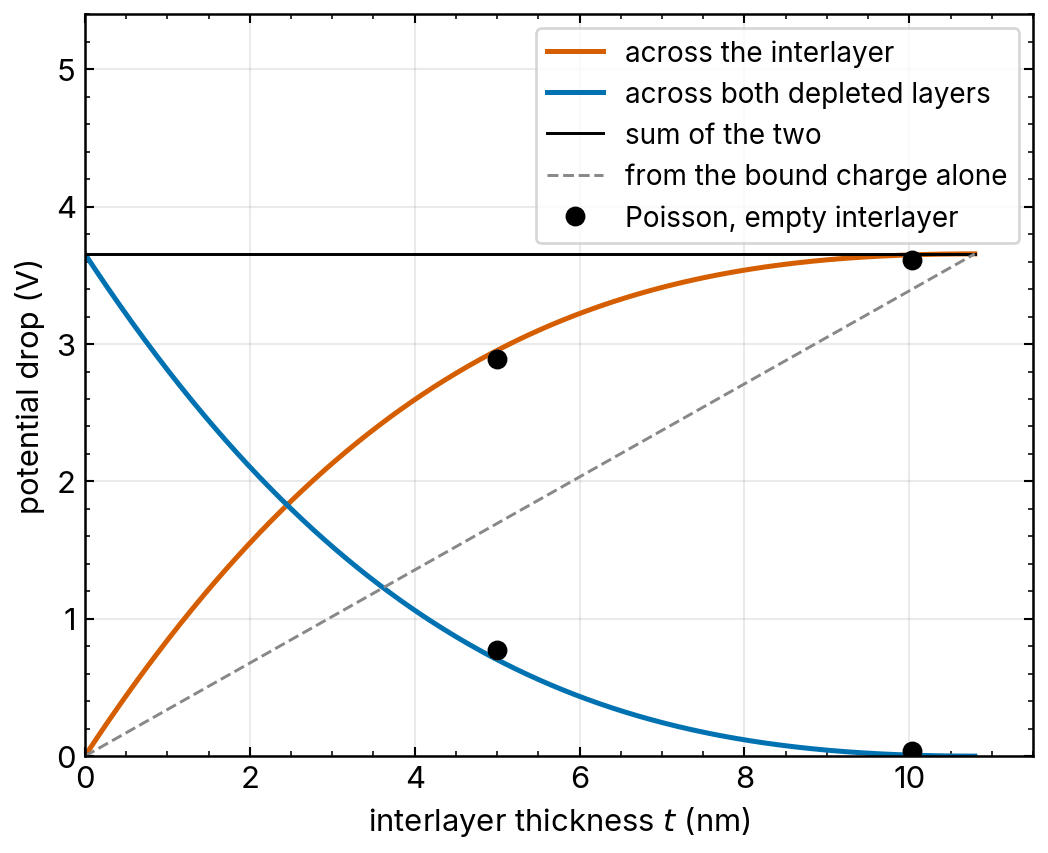

# Next run: double the doping

The curves are an abrupt-depletion model of a GaN tunnel junction with a polar interlayer, equally doped on both sides. The black points solve Poisson's equation without that abruptness, but none lies near the orange–blue crossing, where interlayer and depleted layers share the drop equally. Compute there next.

## Predict the new crossing

At the crossing thickness, orange stands about 2.2 times as high as the dashed line. The bound charge $\sigma$ alone gives the dashed drop; depletion charge $q$ multiplies it by $1+q/\sigma$. So $q\approx1.2\sigma$.

The depleted layers drop a voltage proportional to $q^2/N$, with $N$ the doping. Double $N$ at the same total drop, and an equal split needs $q\approx\sqrt2\times1.2\sigma\approx1.7\sigma$. The interlayer field grows from 2.2 to 2.7 units, so the crossing thickness shrinks by $2.2/2.7\approx0.81$. The right-hand end, where $q=0$, stays put.

## Two Poisson runs

1. Present doping, at the crossing thickness you read.
2. Doubled doping, at 0.81 times that thickness.

Keep the interlayer empty of carriers and the total drop fixed. Run 1 shows the error of abrupt edges; if run 2 splits the drop in nearly the same way, the scaling holds.